Generalised Langevin equation and counterterm: a bath of one oscillator

PROBLEM

A coordinate q of mass M and momentum p moves in a potential V(q). It is coupled to one oscillator of coordinate x, momentum P, mass m and frequency Ω:

H = p²/(2M) + V(q) + P²/(2m) + ½mΩ²x² − cqx + c²q²/(2mΩ²).   (1)

The coupling constant c is positive, and the last term is the counterterm. Frequencies are angular, a prime is the derivative with respect to the argument, and k is Boltzmann's constant. The motion is classical unless stated otherwise and starts at t = 0 from q₀, v₀ = q′(0), x₀ and u₀ = x′(0).

(a) Eliminate x.
(b) Find the effect of the counterterm.
(c) Find the correlation of the random force at temperature T.
(d) Solve the motion for V = ½Mω₀²q² and Ω = ω₀, and check it against the normal modes.
(e) Extend the result to many oscillators and solve it for an Ohmic bath.
(f) Compare the two baths for a model of the CO stretch on Cu(100).

SOLUTION

(a) Elimination of the oscillator

Hamilton's equations give

Mq″ + V′(q) = cx − c²q/(mΩ²),   mx″ + mΩ²x = cq.   (2)

The second equation is that of a driven oscillator, with the solution

x(t) = x₀ cos Ωt + (u₀/Ω) sin Ωt + [c/(mΩ)] ∫₀ᵗ sin[Ω(t − s)] q(s) ds.

Integration by parts gives

Ω ∫₀ᵗ sin[Ω(t − s)] q(s) ds = q(t) − q₀ cos Ωt − ∫₀ᵗ cos[Ω(t − s)] q′(s) ds.

The term q(t) contributes c²q/(mΩ²) to the force cx and cancels the force of the counterterm in (2). What remains is the generalised Langevin equation

Mq″ + M ∫₀ᵗ γ(t − s) q′(s) ds + V′(q) = ξ(t) − Mγ(t)q₀,   (3)

with the memory kernel and the random force

γ(t) = g² cos Ωt,   g² = c²/(MmΩ²),
ξ(t) = c[x₀ cos Ωt + (u₀/Ω) sin Ωt].   (4)

The premises were a harmonic bath and a bilinear coupling, so (3) holds for any differentiable V and any coupling strength. The term −Mγ(t)q₀, called the initial slip, comes from the lower limit of the integration by parts.

(b) The counterterm

Completing the square gives

½mΩ²x² − cqx = ½mΩ²[x − cq/(mΩ²)]² − ½Mγ(0)q².

An oscillator relaxed at fixed q thus lowers the energy by ½Mγ(0)q². The counterterm equals c²q²/(2mΩ²) = ½Mγ(0)q² and cancels this shift. The Gaussian integral of exp(−H/kT) over x then yields a factor independent of q, so the equilibrium weight of q is proportional to exp(−V/kT).

Without the counterterm, V is replaced by V − ½Mγ(0)q² in this weight and in (3). For a harmonic potential ω₀² becomes ω₀² − g², and the well turns into a barrier when g > ω₀.

(c) The random force

Let the oscillator start in the thermal equilibrium of P²/(2m) + ½mΩ²x², independently of q₀. Then x₀ and u₀ are independent Gaussian variables of zero mean, and equipartition gives ⟨x₀²⟩ = kT/(mΩ²) and ⟨u₀²⟩ = kT/m. Hence ⟨ξ⟩ = 0 and

⟨ξ(t)ξ(s)⟩ = [c²kT/(mΩ²)] (cos Ωt cos Ωs + sin Ωt sin Ωs) = MkT γ(|t − s|).   (5)

This is the classical fluctuation-dissipation relation.

If the oscillator is instead equilibrated with q held at q₀, the variable of zero mean is x₀ − cq₀/(mΩ²). Putting it in place of x₀ in (4) produces ξ(t) − Mγ(t)q₀. For this preparation the whole right side of (3) has zero mean and the correlation (5).

For a thermal quantum oscillator both variances are multiplied by

θ = (ħΩ/2kT) coth(ħΩ/2kT),

and the symmetrised cross moment vanishes. The symmetrised correlation of ξ is therefore θ times (5).

(d) Solution in closed form

Write the Laplace transform as f̂(z) = ∫₀^∞ exp(−zt) f(t) dt. The memory term of (3) becomes Mγ̂(zq̂ − q₀), and its part containing q₀ cancels against the initial slip. For V = ½Mω₀²q² and any kernel,

q̂ = Ĝ(z)(zq₀ + v₀ + ξ̂/M),   Ĝ(z) = 1/(z² + zγ̂ + ω₀²).   (6)

Thus G(t) is the displacement that follows a unit initial velocity. For Ω = ω₀, (4) gives γ̂ = g²z/(z² + ω₀²) and ξ̂ = c(zx₀ + u₀)/(z² + ω₀²), so that

Ĝ = (z² + ω₀²)/[(z² + ω₀²)² + g²z²] = (z² + ω₀²)/[(z² + ω₊²)(z² + ω₋²)],

ω± = W ± g/2,   W = √(ω₀² + g²/4).   (7)

Partial fractions, with ω₊ω₋ = ω₀², give

q(t) = q₀G′(t) + v₀G(t) + (c/M)[x₀K′(t) + u₀K(t)],   (8)

G(t) = (sin ω₊t + sin ω₋t)/(2W) = cos(gt/2) sin(Wt)/W,
K(t) = [sin(ω₋t)/ω₋ − sin(ω₊t)/ω₊]/(2gW).

For the check, use the coordinates q√M and x√m. Equations (2) then have the symmetric force matrix D with

D₁₁ = ω₀² + g²,   D₁₂ = −gω₀,   D₂₂ = ω₀².

Its eigenvalues are ω±², and its normalised eigenvectors are (√ω₊, −√ω₋)/√(2W) and (√ω₋, √ω₊)/√(2W). Initial velocities are propagated by the matrix sin(t√D)/√D, and initial displacements by its time derivative. Summing over the two modes gives G for the (1,1) element of this matrix and gω₀K for the (1,2) element. Since gω₀√(m/M) = c/M, the normal modes reproduce (8).

(e) The general statement

Let oscillators of masses mⱼ and frequencies ωⱼ be coupled by −q Σ cⱼxⱼ, each with its own counterterm. Each obeys an equation like the second of (2), and their forces on q add. Equation (3) therefore holds with ξ the sum of the individual random forces and

γ(t) = Σ [cⱼ²/(Mmⱼωⱼ²)] cos ωⱼt = [2/(πM)] ∫₀^∞ J(ω) cos(ωt) dω/ω,

J(ω) = (π/2) Σ [cⱼ²/(mⱼωⱼ)] δ(ω − ωⱼ).   (9)

The total counterterm is q² Σ cⱼ²/(2mⱼωⱼ²) = ½Mγ(0)q². Different oscillators are statistically independent in the initial state of (c), so their correlations add and (5) holds as well. Model (1) is the single line J = (π/2)Mg²Ω δ(ω − Ω).

For an Ohmic continuum with friction coefficient η and Drude cutoff Λ, (9) gives

J(ω) = MηωΛ²/(ω² + Λ²),   γ(t) = ηΛ exp(−Λ|t|).   (10)

Then γ̂ = γ(0)/(z + Λ) with γ(0) = ηΛ, and (6) becomes

Ĝ = (z + Λ)/[(z² + ω₀²)(z + Λ) + γ(0)z].

Write the denominator as (z + κ)(z² + Γz + ρ²). Comparing coefficients gives

κ = Λ − Γ,   ρ² = ω₀²Λ/κ,   γ(0) = Γ(κ + ω₀²/κ).   (11)

For 0 < Γ < Λ and Γ < 2ρ, put ω₁ = √(ρ² − Γ²/4). Inversion yields

G(t) = B exp(−κt) + exp(−Γt/2)(C sin ω₁t − B cos ω₁t),   (12)

B = Γ/(κ² − Γκ + ρ²),   C = [1 + (κ − Γ/2)B]/ω₁.

The squared envelope of the oscillating part falls as exp(−Γt), which defines the lifetime τ = 1/Γ.

(f) Numbers and comparison

Let q be the change of the C–O bond length. Atomic masses of 12 amu and 16 amu give the reduced mass M = 6.86 amu. The electron-hole pairs of the metal are represented by the bath (10). The assumed parameters are ħω₀ = 250 meV, τ = 2 ps and ħΛ = 1 eV, and the results belong to this model. The temperature is T = 300 K.

Equation (11) gives γ(0) = 807 ps⁻² and η = 0.531 ps⁻¹. Give the single oscillator Ω = ω₀ and the same γ(0), so that g = 28.4 ps⁻¹. By (7) its normal modes lie at ħω₊ = 259.5 meV and ħω₋ = 240.8 meV.

The two baths then share the following results.

1. The counterterm has the stiffness Mγ(0) = 9.19 N/m, beside Mω₀² = 1640 N/m for the bond. Omitting it replaces ω₀ by √(ω₀² − γ(0)), which lowers ħω₀ by 0.700 meV.

2. By (5), the classical root-mean-square force is √(MkTγ(0)) = 0.195 nN.

3. Expanding (6) at large z gives the same initial motion, G(t) = t − [ω₀² + γ(0)]t³/6 + O(t⁴).

Treated quantum mechanically, the single oscillator has a force variance larger than the classical one by the factor θ = 4.84.

The later motion differs. The squared envelopes of the oscillation in G, normalised to 1 at t = 0, follow from (8) and (12):

Time | One oscillator, cos²(gt/2) | Ohmic bath, exp(−Γt)
π/g = 111 fs | 0 | 0.946
2π/g = 221 fs | 1 | 0.895
20π/g = 2.21 ps | 1 | 0.331

Both baths obey the Langevin equation (3), have the counterterm ½Mγ(0)q² and satisfy the classical relation (5). The single line in J puts the poles of Ĝ on the imaginary axis, at ±iω₊ and ±iω₋, and the squared envelope returns to 1 every 2π/g. The Ohmic continuum puts them at −κ and −Γ/2 ± iω₁, and the squared envelope decays with the lifetime τ.

The single oscillator empties and restores the oscillation while the Ohmic bath has barely begun to damp it, as the plot of the squared envelopes cos²(gt/2) and exp(−Γt) shows for ħω₀ = 250 meV and the same γ(0) = 807 ps⁻². With one oscillator the squared envelope vanishes at π/g = 111 fs and is back at 1 at 2π/g = 221 fs. With the Ohmic bath, for which τ = 2 ps, it falls steadily and has reached only 0.895 by the time of this revival.

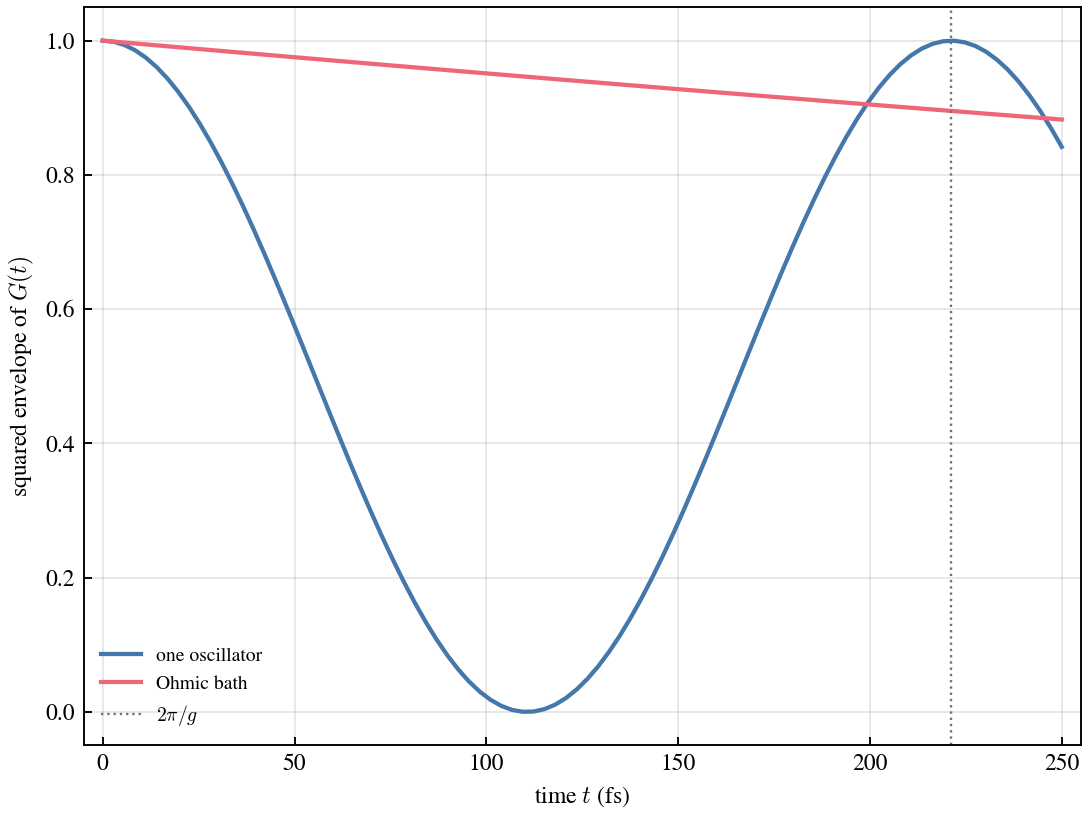

